\section*{Threshold voltage: what a pass/fail record tells about the mean}

\subsection*{Question}

In a model process, the threshold voltages $V$ of $n$ transistors are independent and normally distributed, with unknown mean $\mu$ and known standard deviation $\sigma$. A device passes if $V\le L$, and only pass or fail is stored. The reference case has an assumed true mean of 400 mV, an assumed $\sigma$ of 20 mV, a limit $L$ of 460 mV and 40000 devices.

How does the standard error of the estimated mean respond to each of these changes, with everything else as in the reference case?

\begin{itemize}
\item[(a)] The limit is lowered to 440 mV.
\item[(b)] The limit is lowered to 400 mV, the true mean.
\item[(c)] The limit is lowered to 380 mV, past the mean.
\item[(d)] The standard deviation, still known, rises to an assumed 30 mV.
\item[(e)] The number of devices rises to 160000.
\end{itemize}

Here ``standard error'' means the large-$n$ value for the maximum-likelihood estimate, $1/\sqrt{nI}$, where $I$ is the Fisher information about $\mu$ per device.

\subsection*{The result to use}

Let $z=(L-\mu)/\sigma$, and let $\varphi$ and $\Phi$ be the standard normal density and distribution function. A recorded voltage has the score $(V-\mu)/\sigma^2$, whose variance gives $I_{\mathrm{meas}}=1/\sigma^2$. A device passes with probability $p=\Phi(z)$, and $\partial p/\partial\mu=-\varphi(z)/\sigma$. The information in a pass/fail result is therefore
\begin{equation}
I_{\mathrm{pf}}=\frac{(\partial p/\partial\mu)^2}{p(1-p)}
=\frac{E(z)}{\sigma^2},\qquad
E(z)=\frac{\varphi(z)^2}{\Phi(z)\,[1-\Phi(z)]}.
\end{equation}
The efficiency $E$ is the fraction of the information that survives. The two standard errors are
\begin{equation}
s_{\mathrm{meas}}=\frac{\sigma}{\sqrt n},\qquad
s_{\mathrm{pf}}=\frac{\sigma}{\sqrt{n\,E(z)}}.
\end{equation}

To see how $E$ varies, write the tail as
\begin{equation}
\frac{1-\Phi(z)}{\varphi(z)}=\int_0^\infty e^{-zt-t^2/2}\,dt .
\end{equation}
Replacing $z$ by $-z$ gives $\Phi(z)/\varphi(z)$. Multiplying the two integrals and averaging over the exchange of $s$ and $t$ yields
\begin{equation}
\frac{1}{E(z)}=\int_0^\infty\!\!\int_0^\infty
\cosh[z(s-t)]\,e^{-(s^2+t^2)/2}\,ds\,dt .
\end{equation}
The right side is even in $z$ and grows with $|z|$. Its minimum, at $z=0$, is $\pi/2$. Hence $E\le 2/\pi$, with equality when the limit sits at the mean, and $E$ falls as the limit moves away on either side.

Two approximations give sizes without a table of $\Phi$. For large positive $z$, the tail integral approaches $1/z$ and $\Phi$ approaches 1, so $E\approx z\varphi(z)$. For small $|z|$, expanding the cosh to second order gives $1/E\approx \pi/2+(\pi/2-1)z^2$.

\subsection*{Prediction by reasoning}

The reference case has $z=3$.

\textbf{(a)} Now $z=2$, so $E$ rises and the error falls. The tail form gives $E(2)/E(3)\approx\frac23e^{5/2}$, or 8.12. The error changes by the inverse square root, a factor of 0.351.

\textbf{(b)} Now $z=0$ and $E=2/\pi$, the maximum. With the tail form for the reference case, the predicted factor is 0.145.

\textbf{(c)} Now $z=-1$. The limit has passed the optimum, so the error is larger than in (b). The small-$z$ form gives $E\approx1/(\pi-1)$ and a factor of 0.169 relative to the reference case.

\textbf{(d)} Two effects compete. The prefactor $\sigma$ raises the error by $3/2$, but $z$ drops from 3 to 2, which brings in the factor from (a). The product is 0.526: the error falls although the process spreads more.

\textbf{(e)} Neither $z$ nor $E$ changes. Four times as many devices halve both standard errors.

\subsection*{Calculation}

The full expression for $E$ gives the following values. Standard errors are in mV, and the factors compare $s_{\mathrm{pf}}$ with its reference value.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Case & $z$ & $E$ & $s_{\mathrm{meas}}$ & $s_{\mathrm{pf}}$ & Predicted factor & Calculated factor\\
\hline
Reference & 3 & 0.0146 & 0.100 & 0.828 & 1 & 1\\
(a) & 2 & 0.131 & 0.100 & 0.276 & 0.351 & 0.333\\
(b) & 0 & 0.637 & 0.100 & 0.125 & 0.145 & 0.151\\
(c) & -1 & 0.439 & 0.100 & 0.151 & 0.169 & 0.182\\
(d) & 2 & 0.131 & 0.150 & 0.414 & 0.526 & 0.500\\
(e) & 3 & 0.0146 & 0.0500 & 0.414 & 1/2 & 0.500\\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed, and every predicted factor agrees with the calculated one to within a tenth. In the reference case, one recorded voltage carries as much information about the mean as 68.6 pass/fail results; with the limit at the mean, the number is $\pi/2$, or 1.57.

Case (d) separates the two kinds of data. The larger spread raises the error from recorded voltages by $3/2$ but lowers the error from pass/fail data. This reversal depends on where the limit lies. Had it been at the mean, $z$ would have stayed at zero, $E$ would have stayed at $2/\pi$, and both errors would have risen by $3/2$.

The standard deviation $\sigma$ is varied in the figure, which shows the standard errors from pass/fail data for two limits and from recorded voltages, with the true mean fixed at 400 mV and 40000 devices. With the limit at 460 mV, the pass/fail error first falls as $\sigma$ grows, passes through a minimum and then rises. With the limit at the mean, it rises in proportion to $\sigma$, as the error from recorded voltages does.

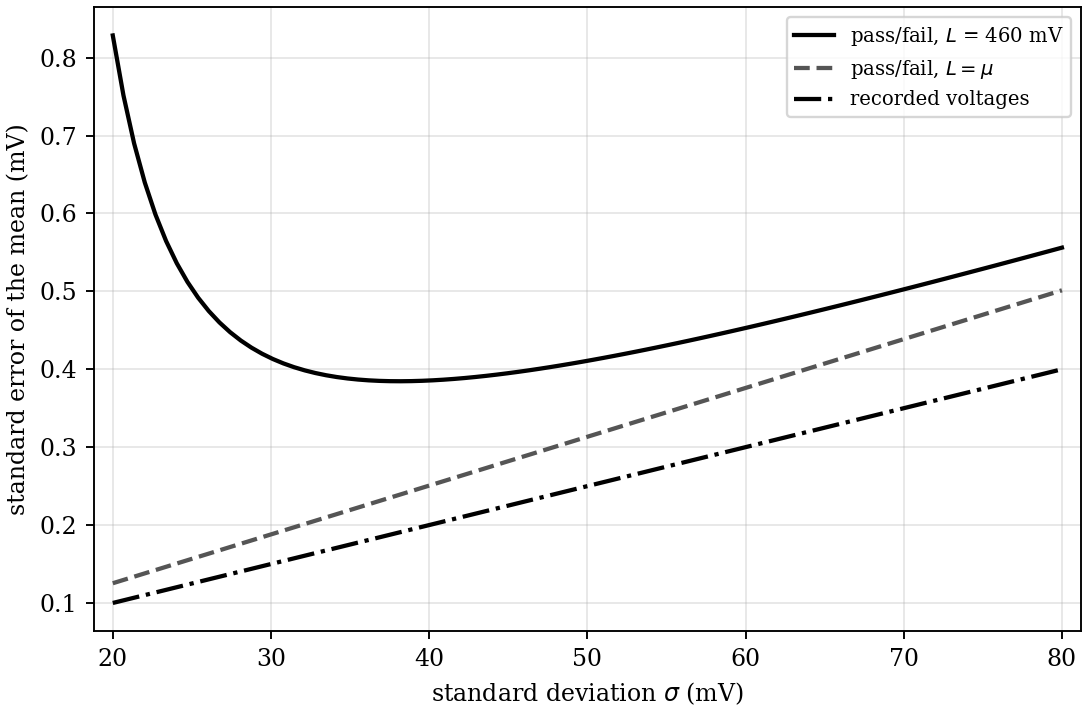

